\subsection*{Problem 1. The cumulant of a hole coupled to bosons}

\textbf{Lecturer.} We set $\hbar=1$, so that frequencies are energies, and work at zero temperature. A localised electron level of energy $E_0$, with annihilation operator $c$, is filled, and harmonic bosons $b_q$ with frequencies $\omega_q>0$ are in their vacuum. The bosons feel a force when the level is empty:
\begin{equation}
H=E_0c^\dagger c+\sum_q\omega_q b_q^\dagger b_q+(1-c^\dagger c)\sum_q g_q(b_q+b_q^\dagger),
\end{equation}
with real couplings $g_q$. With $\Theta$ the step function, define the cumulant $C(t)$ of the retarded Green's function by
\begin{equation}\label{eq:G}
G(t)=-i\Theta(t)\langle\{c(t),c^\dagger\}\rangle=G_0(t)\,e^{C(t)},\qquad G_0(t)=-i\Theta(t)e^{-iE_0t}.
\end{equation}
Find $C(t)$ and express it through a self-energy.

\paragraph{Solution.}
\textbf{Student.} The level is filled, so the anticommutator reduces to $\langle c^\dagger c(t)\rangle$. Then $e^{C(t)}$ is the vacuum average of $e^{iH_ht}$, where $H_h$ is the boson Hamiltonian with the level empty. But the vacuum is no eigenstate of $H_h$. Why should the average be a simple exponential?

\textbf{Lecturer.} Complete the square. With $\tilde b_q=b_q+g_q/\omega_q$, each mode contributes $\omega_q\tilde b_q^\dagger\tilde b_q-g_q^2/\omega_q$ to $H_h$. The old vacuum is a coherent state of $\tilde b_q$ with eigenvalue $g_q/\omega_q$, so it contains $n$ new quanta with the Poisson probability $e^{-a_q}a_q^n/n!$, where $a_q=g_q^2/\omega_q^2$. One mode therefore gives
\begin{equation}
e^{-ia_q\omega_qt}\sum_{n=0}^\infty e^{-a_q}\frac{a_q^n}{n!}e^{in\omega_qt}=\exp\left[a_q\left(e^{i\omega_qt}-1-i\omega_qt\right)\right].
\end{equation}
The modes are independent, so their factors multiply and their exponents add:
\begin{equation}\label{eq:C}
C(t)=\int d\omega\,\frac{\beta(\omega)}{\omega^2}\left(e^{i\omega t}-1-i\omega t\right),\qquad \beta(\omega)=\sum_q g_q^2\,\delta(\omega-\omega_q).
\end{equation}
As a sum of squares, $\beta$ is non-negative.

\textbf{Student.} That used harmonic bosons. Suppose I am handed a self-energy and no Hamiltonian.

\textbf{Lecturer.} Absorb its static part in $E_0$ and suppose that the rest has the spectral form
\begin{equation}
\Sigma(E)=\int\frac{\beta(\omega)\,d\omega}{E-E_0+\omega+i0},\qquad \beta(\omega)=-\frac1\pi\,\mathrm{Im}\,\Sigma(E_0-\omega).
\end{equation}
Fix $C$ by requiring that $G_0e^C$ and the Dyson series agree to first order in $\Sigma$, so that $G_0C$ equals the time convolution of $G_0$, $\Sigma$ and $G_0$. Since $\Sigma(t)=-i\Theta(t)\int d\omega\,\beta(\omega)e^{-i(E_0-\omega)t}$, this gives
\begin{equation}
C(t)=-\int d\omega\,\beta(\omega)\int_0^t d\tau\,(t-\tau)e^{i\omega\tau}.
\end{equation}
The inner integral is $(1+i\omega t-e^{i\omega t})/\omega^2$, and we recover \eqref{eq:C}. For a given self-energy, \eqref{eq:C} is the definition of the cumulant approximation, and what follows is a statement about the Green's function so defined. The premise $\beta\ge0$ then reads $\mathrm{Im}\,\Sigma\le0$.

\subsection*{Problem 2. The convolution series}

\textbf{Lecturer.} Let $\beta$ vanish for $\omega\le0$, and define
\begin{equation}
S(\omega)=\frac{\beta(\omega)}{\omega^2},\qquad a=\int S(\omega)\,d\omega,\qquad \Delta=\int\omega S(\omega)\,d\omega .
\end{equation}
Assume that $\beta\ge0$ and that $a$ and $\Delta$ are finite. Find the spectral function $A=-\mathrm{Im}\,G(E)/\pi$, where $G(E)=\int dt\,e^{iEt}G(t)$, and show that it is non-negative and has unit area.

\paragraph{Solution.}
\textbf{Lecturer.} The term of $C$ that is linear in $t$ is $-i\Delta t$, which moves the level to $E_0+\Delta$. Measure energies downwards from there by the loss $u=E_0+\Delta-E$. Equation \eqref{eq:C} obeys $C(-t)=C(t)^*$, so the imaginary part of the one-sided transform becomes a transform over all times:
\begin{equation}\label{eq:F}
A(u)=\int_{-\infty}^\infty\frac{dt}{2\pi}\,e^{-iut}F(t),\qquad F(t)=\exp\int d\omega\,S(\omega)\left(e^{i\omega t}-1\right).
\end{equation}
Conversely $F(t)=\int du\,A(u)e^{iut}$, so $F(0)=1$ is the statement of unit area.

\textbf{Student.} With $a$ finite I can split the exponent. Writing $\hat S(t)=\int d\omega\,S(\omega)e^{i\omega t}$, I get $F=e^{-a}\sum_n\hat S^n/n!$. A product of transforms is the transform of the convolution $(f*g)(u)=\int dv\,f(v)g(u-v)$, hence
\begin{equation}\label{eq:series}
A=e^{-a}\left[\delta+S+\frac{S*S}{2!}+\frac{S*S*S}{3!}+\cdots\right].
\end{equation}
But this is an expansion in the coupling. Must I not assume that $a$ is small?

\textbf{Lecturer.} No. The $n$-fold convolution $S^{*n}$ has area $a^n$, so the areas in the bracket sum to $e^a$, and the series converges for any finite $a$. Each term is a convolution of non-negative functions, which proves $A\ge0$. The delta function is the quasiparticle line, with weight $Z=e^{-a}$, and the term with $S^{*n}$ is called the $n$-th satellite. Since $S$ lives at positive frequencies, the satellites lie at positive loss, below the quasiparticle in $E$.

\textbf{Student.} I suspect that the exponential does the work and that the sign of $\beta$ is irrelevant.

\textbf{Lecturer.} Try $S=-r\,\delta(\omega-\omega_0)$ with $r>0$. The expansion still holds, but the line at $u=\omega_0$ now has the weight $-re^{r}$, which is negative.

\textbf{Student.} Then is $\beta\ge0$ necessary?

\textbf{Lecturer.} It is sufficient, but not necessary. Take two positive lines, $F=(1+re^{i\omega_0t})/(1+r)$ with $0<r<1$. The series of the logarithm gives
\begin{equation}
\ln F=\sum_{k=1}^\infty\frac{(-1)^{k+1}r^k}{k}\left(e^{ik\omega_0t}-1\right),
\end{equation}
so this non-negative spectrum belongs to an $S$ with the negative weight $-r^2/2$ at $2\omega_0$.

\subsection*{Problem 3. Infinite $a$ and the width of the quasiparticle}

\textbf{Student.} Your proof divides $\beta$ by $\omega^2$. If $\beta$ starts linearly at $\omega=0$, then $a$ diverges and \eqref{eq:series} means nothing. Besides, your quasiparticle has no width.

\textbf{Lecturer.} Both objections make up the next problem. Show that $A\ge0$ still holds when $\beta\ge0$ and $\Delta$ is finite but $a$ is not. Then add a constant $\gamma/\pi\ge0$ to $\beta$ on the whole frequency axis, which adds $-\gamma$ to $\mathrm{Im}\,\Sigma$, and find what becomes of the series.

\paragraph{Solution.}
\textbf{Lecturer.} We use the L\'evy--Khintchine theorem. Fix any $\omega_1>0$, let $\xi$ be real, and let $S\ge0$ satisfy $\int d\omega\,S(\omega)\min(\omega^2,\omega_1^2)<\infty$. The theorem says that the exponential of
\begin{equation}\label{eq:LK}
i\xi t+\int d\omega\,S(\omega)\left[e^{i\omega t}-1-i\omega t\,\Theta(\omega_1-|\omega|)\right]
\end{equation}
is the Fourier transform of a probability distribution. For positive $\omega$ we have $\min(\omega^2,\omega_1^2)\le\omega_1\omega$, so the integral in the condition is at most $\omega_1\Delta$. Our cumulant \eqref{eq:C} has the form \eqref{eq:LK} with $\xi=-\int_{\omega_1}^\infty d\omega\,\omega S(\omega)$. Thus $e^{C(t)}$ is the transform of a probability distribution, and the factor $e^{i\Delta t}$ that turns it into $F(t)$ shifts that distribution. So $A$ is non-negative with unit area.

\textbf{Student.} I want to see such a spectrum. Where does the weight go when $Z$ vanishes?

\textbf{Lecturer.} Take $\beta=\kappa\,\omega\,e^{-\omega/\eta}$ for $\omega>0$, with positive $\kappa$ and $\eta$. Then $\Delta=\kappa\eta$, while $a$ diverges logarithmically. Differentiating the exponent in \eqref{eq:F} with respect to $t$ removes the factor $1/\omega$ and leaves $i\kappa\eta/(1-i\eta t)$. Integration from $t=0$ gives $\ln F=-\kappa\ln(1-i\eta t)$. By Euler's integral, this $F$ is the transform of the gamma density:
\begin{equation}\label{eq:gamma}
P_\kappa(u)=\frac{u^{\kappa-1}e^{-u/\eta}}{\Gamma(\kappa)\,\eta^\kappa}\quad(u>0),\qquad \int_0^\infty du\,P_\kappa(u)e^{iut}=(1-i\eta t)^{-\kappa}.
\end{equation}
The spectrum $A=P_\kappa$ is non-negative and contains no delta function. For $\kappa<1$ it has an integrable power-law singularity at threshold.

\textbf{Student.} The constant is worse, because it makes even $\Delta$ diverge.

\textbf{Lecturer.} We integrate it between symmetric limits. The odd parts of the integrand then cancel, in \eqref{eq:C} as in \eqref{eq:LK}, and $\gamma/(\pi\omega^2)$ satisfies the condition of the theorem. Its contribution to the cumulant is
\begin{equation}
\frac\gamma\pi\int_{-\infty}^\infty d\omega\,\frac{\cos\omega t-1}{\omega^2}=-\gamma|t| .
\end{equation}
From here on $S$, $a$ and $\Delta$ refer to the part of $\beta$ without the constant, and $a$ is finite again. The function $F$ gains the factor $e^{-\gamma|t|}$, so the spectrum is convolved with a Lorentzian of unit area:
\begin{equation}\label{eq:main}
A=A_{\rm QP}*e^{-a}\left[\delta+S+\frac{S*S}{2!}+\cdots\right],\qquad A_{\rm QP}(u)=\frac{\gamma/\pi}{u^2+\gamma^2}.
\end{equation}
Each satellite inherits the quasiparticle line shape, and each term remains non-negative. For $\gamma\to0$ we return to \eqref{eq:series}.

\subsection*{Problem 4. Weight, position and width of the $n$-th satellite}

\textbf{Lecturer.} Normalise $S$ by writing $s=S/a$, and assume that $s$ has a finite mean $\mu$ and a finite variance $\sigma^2$. Find the weight, mean and variance of the $n$-th satellite. Then find the mean and variance of the whole spectrum for $\gamma=0$.

\paragraph{Solution.}
\textbf{Student.} The satellite is $w_n\,s^{*n}$, where $s^{*n}$ has unit area and
\begin{equation}
w_n=e^{-a}\frac{a^n}{n!}.
\end{equation}
These are Poisson weights, so the number of quanta has mean $a$ and variance $a$. I expect the satellite to sit at $n\mu$ and to be $n$ times as wide as the first one.

\textbf{Lecturer.} Test that with the definition of the convolution. For a function $f$ of the loss,
\begin{equation}
\int du\,f(u)\,s^{*n}(u)=\int d\omega_1\cdots d\omega_n\,f(\omega_1+\cdots+\omega_n)\,s(\omega_1)\cdots s(\omega_n).
\end{equation}
With $f=u$ we get $n$ equal terms $\mu$. With $f=(u-n\mu)^2$ we expand the square of $\sum_j(\omega_j-\mu)$. Each cross term is a product of two integrals that vanish, and each of the $n$ diagonal terms gives $\sigma^2$. Therefore
\begin{equation}\label{eq:moments}
\langle u\rangle_n=n\mu,\qquad \mathrm{Var}_n(u)=n\sigma^2 .
\end{equation}
The variance is multiplied by $n$, so the standard deviation grows as $\sqrt n$. Your guess would require all $n$ quanta to have the same energy, whereas the integral lets each run over $s$ independently.

\textbf{Student.} But a Lorentzian has no finite variance. How can \eqref{eq:moments} hold together with \eqref{eq:main}?

\textbf{Lecturer.} Equation \eqref{eq:moments} refers to $s^{*n}$, the satellite before its convolution with $A_{\rm QP}$. That convolution preserves the weights $w_n$, and it is the same for all $n$. Note also that $\mu$ and $\sigma^2$ are moments of $\beta/\omega^2$ normalised, and not of $\beta$.

For the whole spectrum at $\gamma=0$, average over $n$ with the Poisson weights. The mean is $a\mu$. The variance is the average $a\sigma^2$ of the individual variances plus the variance $a\mu^2$ of the individual means:
\begin{equation}\label{eq:sum}
\langle u\rangle=a\mu=\Delta,\qquad \mathrm{Var}(u)=a(\sigma^2+\mu^2)=\int\beta(\omega)\,d\omega .
\end{equation}
Since $E=E_0+\Delta-u$, the centroid of the spectrum stays at $E_0$. The satellites balance the upward shift of the quasiparticle.

\subsection*{Problem 5. Two families of bosons}

\textbf{Lecturer.} Let $S=a_bs_b+a_ss_s$ with positive weights $a_b$ and $a_s$. The non-negative shapes $s_b$ and $s_s$ have unit area, means $\mu_b$ and $\mu_s$, and variances $\sigma_b^2$ and $\sigma_s^2$. Resolve the spectrum into lines, and decide which line of the second satellite has the largest weight.

\paragraph{Solution.}
\textbf{Student.} There should be one ladder of satellites for each family. The Hamiltonian has no term that couples one boson to another, so I see no reason for a line at $\mu_b+\mu_s$.

\textbf{Lecturer.} The two families add in the exponent of $F$, so their spectra are convolved and not added. Both are displaced by the same hole, and the probability of exciting one quantum of each is the product of two non-zero probabilities. Expanding both exponentials, with $a=a_b+a_s$, gives
\begin{equation}\label{eq:double}
A=A_{\rm QP}*\sum_{m,n=0}^\infty w_{mn}\,s_b^{*m}*s_s^{*n},\qquad w_{mn}=e^{-a}\frac{a_b^m}{m!}\frac{a_s^n}{n!},
\end{equation}
where a zeroth convolution power is $\delta$. The argument of Problem 4 gives the line $(m,n)$ the mean and variance
\begin{equation}\label{eq:mn}
u_{mn}=m\mu_b+n\mu_s,\qquad \sigma_{mn}^2=m\sigma_b^2+n\sigma_s^2 .
\end{equation}
Lines with both $m\ge1$ and $n\ge1$ are the combination lines.

\textbf{Student.} Now you contradict yourself. If both shapes are sharp, all these lines are sharp. Yet $S$ has two separated peaks and hence a non-zero variance, and \eqref{eq:moments} multiplies that variance by the order.

\textbf{Lecturer.} The $N$-th satellite is the whole group of lines with $m+n=N$. Put $p=a_b/a$. Within the group the relative weights are $\binom Nm p^m(1-p)^{N-m}$, so $m$ has mean $Np$ and variance $Np(1-p)$. Neighbouring lines are $\mu_b-\mu_s$ apart. Adding the variance of the line positions to the average variance of the lines, we obtain
\begin{equation}
\mathrm{Var}_N(u)=N\left[p\,\sigma_b^2+(1-p)\,\sigma_s^2+p(1-p)(\mu_b-\mu_s)^2\right].
\end{equation}
The bracket is the variance of $S/a$, in agreement with \eqref{eq:moments}. The part you missed is the splitting of the group.

\textbf{Student.} Then the second satellite has three lines, with weights in the proportion $a_b^2:2a_ba_s:a_s^2$.

\textbf{Lecturer.} Yes, and from this follow two relations that contain no coupling constant:
\begin{equation}\label{eq:rel}
w_{11}=\frac{w_{10}\,w_{01}}{w_{00}},\qquad w_{11}^2=4\,w_{20}\,w_{02}.
\end{equation}
Moreover $w_{11}/w_{20}=2a_s/a_b$ and $w_{11}/w_{02}=2a_b/a_s$. The combination line outweighs both of its neighbours when
\begin{equation}\label{eq:window}
\frac12<\frac{a_b}{a_s}<2 .
\end{equation}
Above this window the line $(2,0)$ is the strongest of the three, and below it the line $(0,2)$.

\subsection*{Problem 6. Bulk and surface plasmons of a metal half-space}

\textbf{Lecturer.} As a model of an aluminium contact layer, take a half-space of electrons with density $n_e$ and mass $m_e$, bounded by vacuum. Its dielectric function is assumed to be local and undamped:
\begin{equation}
\epsilon(\omega)=1-\frac{\omega_b^2}{\omega^2},\qquad \omega_b=\hbar\sqrt{\frac{n_ee^2}{\epsilon_0m_e}},
\end{equation}
where $\hbar$ is written out to give an energy in SI units. The hole is a point charge created suddenly at depth $d$, and the removed electron is not coupled to the plasmons. Fields are electrostatic. The model cuts off the direct Coulomb term at a wave number $q_c$ and keeps the image term without a cutoff. Find $a_b$ and $a_s$.

\paragraph{Solution.}
\textbf{Student.} A dielectric function is classical. How can it fix the couplings $g_q$?

\textbf{Lecturer.} The equations of motion of an oscillator are linear. If the hole charge is modulated at frequency $\omega$, they give the induced interaction, per unit modulation, as
\begin{equation}\label{eq:Wmodes}
W_{\rm ind}(\omega)=\sum_q\frac{2g_q^2\,\omega_q}{\omega^2-\omega_q^2}.
\end{equation}
We compute the same quantity from electrostatics and compare poles. Put $K=e^2/(4\pi\epsilon_0)$. The bare interaction at zero distance is the integral of $4\pi K/q^2$ with the measure $d^3q/(2\pi)^3$ over $q<q_c$, which is $2Kq_c/\pi$. The medium divides it by $\epsilon$. The surface adds an image charge of relative size $(\epsilon-1)/(\epsilon+1)$ at distance $2d$, whose potential is also divided by $\epsilon$. Subtracting the bare term leaves
\begin{equation}
W_{\rm ind}=\frac{2Kq_c}{\pi}\left(\frac1\epsilon-1\right)+\frac{K}{2d}\,\frac{\epsilon-1}{\epsilon(\epsilon+1)} .
\end{equation}

\textbf{Student.} The last fraction equals $2/(\epsilon+1)-1/\epsilon$. So there is a bulk pole where $\epsilon=0$ and a surface pole where $\epsilon=-1$, at $\omega_s=\omega_b/\sqrt2$:
\begin{equation}
W_{\rm ind}=K\left(\frac{2q_c}{\pi}-\frac1{2d}\right)\frac{\omega_b^2}{\omega^2-\omega_b^2}+\frac{K}{2d}\,\frac{\omega_s^2}{\omega^2-\omega_s^2}.
\end{equation}
Comparison with \eqref{eq:Wmodes} gives the sum of $g_q^2$ for each family, and division by the squared frequency gives
\begin{equation}\label{eq:ab}
a_b=\frac{K}{\omega_b}\left(\frac{q_c}{\pi}-\frac1{4d}\right),\qquad a_s=\frac{K}{4d\,\omega_s}.
\end{equation}
But this $a_b$ turns negative near the surface, against your premise.

\textbf{Lecturer.} The premise $\beta\ge0$ restricts the model to $d\ge d_0=\pi/(4q_c)$. In that range the surface mode gains as much relaxation energy as the bulk mode loses, because
\begin{equation}\label{eq:ratio}
\Delta=a_b\omega_b+a_s\omega_s=\frac{Kq_c}{\pi},\qquad \frac{a_b}{a_s}=\frac1{\sqrt2}\left(\frac d{d_0}-1\right).
\end{equation}
The depth changes the weights of the lines, while the quasiparticle energy stays fixed.

\subsection*{Problem 7. Combination lines in the model of aluminium}

\textbf{Lecturer.} Take the assumed parameters $n_e=180$~nm$^{-3}$ and $q_c=12$~nm$^{-1}$, and place the hole at $d=0.2$~nm. Replace each sharp plasmon in $S$ by a gamma density \eqref{eq:gamma} of the same weight and mean, with a common assumed scale $\eta=0.05$~eV. The results are those of this model, and not measured properties of aluminium. Find the lines through the second satellite, and the depths at which the combination line is the strongest line of that satellite.

\paragraph{Solution.}
\textbf{Student.} The plasmon energies are $\omega_b=15.75$~eV and $\omega_s=11.14$~eV. The depth exceeds $d_0=0.0654$~nm, so $\beta\ge0$. Equation \eqref{eq:ab} gives $a_b=0.235$ and $a_s=0.162$, hence $a=0.396$ and $Z=0.673$. The shift is $\Delta=5.50$~eV. But does the broadening not spoil that shift?

\textbf{Lecturer.} It preserves the weights and means of the two families, and these determine $a$ and $\Delta$. Expanding the transform in \eqref{eq:gamma} to second order in $t$ shows that $P_\kappa$ has mean $\kappa\eta$ and variance $\kappa\eta^2$, so we choose $\kappa=\omega_b/\eta$ and $\kappa=\omega_s/\eta$ for the two families. When transforms with a common $\eta$ are multiplied, their exponents $\kappa$ add. The series \eqref{eq:double} therefore becomes
\begin{equation}\label{eq:Al}
A=A_{\rm QP}*\left[Z\,\delta+\sum_{m+n\ge1}w_{mn}\,P_{u_{mn}/\eta}\right],\qquad u_{mn}=m\omega_b+n\omega_s,
\end{equation}
with $\sigma_{mn}^2=\eta\,u_{mn}$, as \eqref{eq:mn} requires. Before convolution with $A_{\rm QP}$, the seven lines of lowest loss are these:

\begin{center}
\begin{tabular}{lcccc}
\hline
line & $(m,n)$ & $u_{mn}$ (eV) & $\sigma_{mn}$ (eV) & $w_{mn}$ (\%)\\
\hline
quasiparticle & $(0,0)$ & 0 & 0 & 67.27\\
one surface & $(0,1)$ & 11.14 & 0.75 & 10.87\\
one bulk & $(1,0)$ & 15.75 & 0.89 & 15.80\\
two surface & $(0,2)$ & 22.28 & 1.06 & 0.88\\
bulk plus surface & $(1,1)$ & 26.89 & 1.16 & 2.55\\
two bulk & $(2,0)$ & 31.51 & 1.26 & 1.86\\
three surface & $(0,3)$ & 33.42 & 1.29 & 0.05\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} You have cut off an infinite series. How much is missing, and do the higher orders stay clear of the second satellite?

\textbf{Lecturer.} All orders from the third onwards together carry $1-Z(1+a+a^2/2)$, which is 0.77\,\% of the spectrum. They do overlap the second satellite. The lines $(2,0)$ and $(0,3)$ are 1.91~eV apart, less than the sum 2.55~eV of their standard deviations, and the second of them has 2.5\,\% of the weight of the first.

\textbf{Student.} I can check the combination line without expanding anything. For $\gamma=0$ I subtract the constant $Z$ from $F$, which removes the quasiparticle line, and evaluate \eqref{eq:F} with
\begin{equation}
F(t)=Z\exp\left[a_b(1-i\eta t)^{-\omega_b/\eta}+a_s(1-i\eta t)^{-\omega_s/\eta}\right].
\end{equation}
At $u=\omega_b+\omega_s$ the integral gives a spectral density of 0.879\,\% of the total weight per eV.

\textbf{Lecturer.} The series \eqref{eq:Al} gives 0.879\,\% per eV at the same loss. For the depths, insert \eqref{eq:ratio} in \eqref{eq:window}:
\begin{equation}
\left(1+\frac1{\sqrt2}\right)d_0<d<\left(1+2\sqrt2\right)d_0 .
\end{equation}
This is the range from 0.112~nm to 0.251~nm. Our hole lies inside it, with $a_b/a_s=1.45$. The bulk plus surface line of the model, at a mean loss of 26.89~eV, is therefore the strongest line of the second satellite. Its weight of 2.55\,\% is fixed through \eqref{eq:rel} by the quasiparticle and the two single-plasmon lines, and its mean and variance are the sums of those of the two single-plasmon lines.

The tallest peak of the second satellite passes from $2\omega_s$ through $\omega_b+\omega_s$ to $2\omega_b$ as the hole moves deeper. The figure shows this with the spectrum \eqref{eq:Al} at three depths, for $\gamma=0$ and with $n_e$, $q_c$ and $\eta$ unchanged. The combination line dominates at $d=0.2$~nm, inside the range just found, but yields to the two-surface line at 0.1~nm and to the two-bulk line at 0.4~nm.

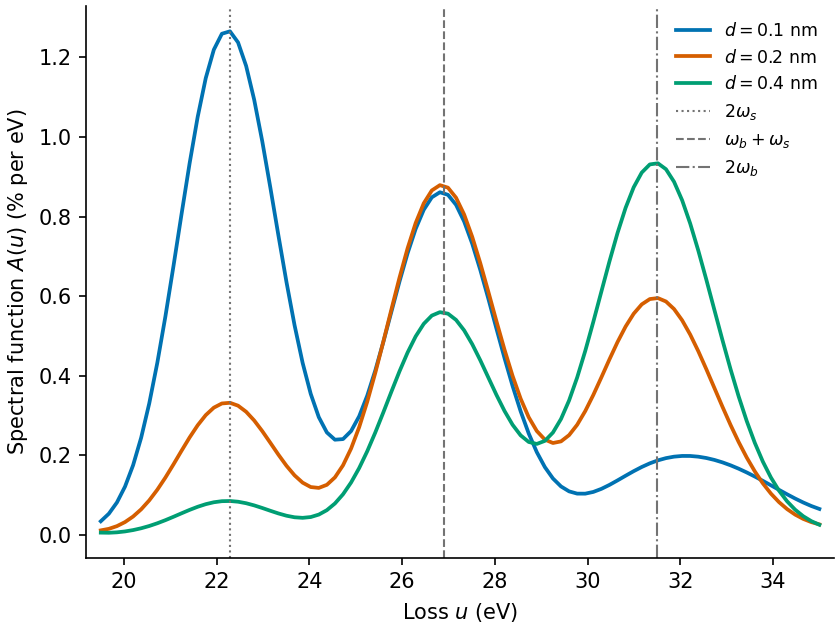

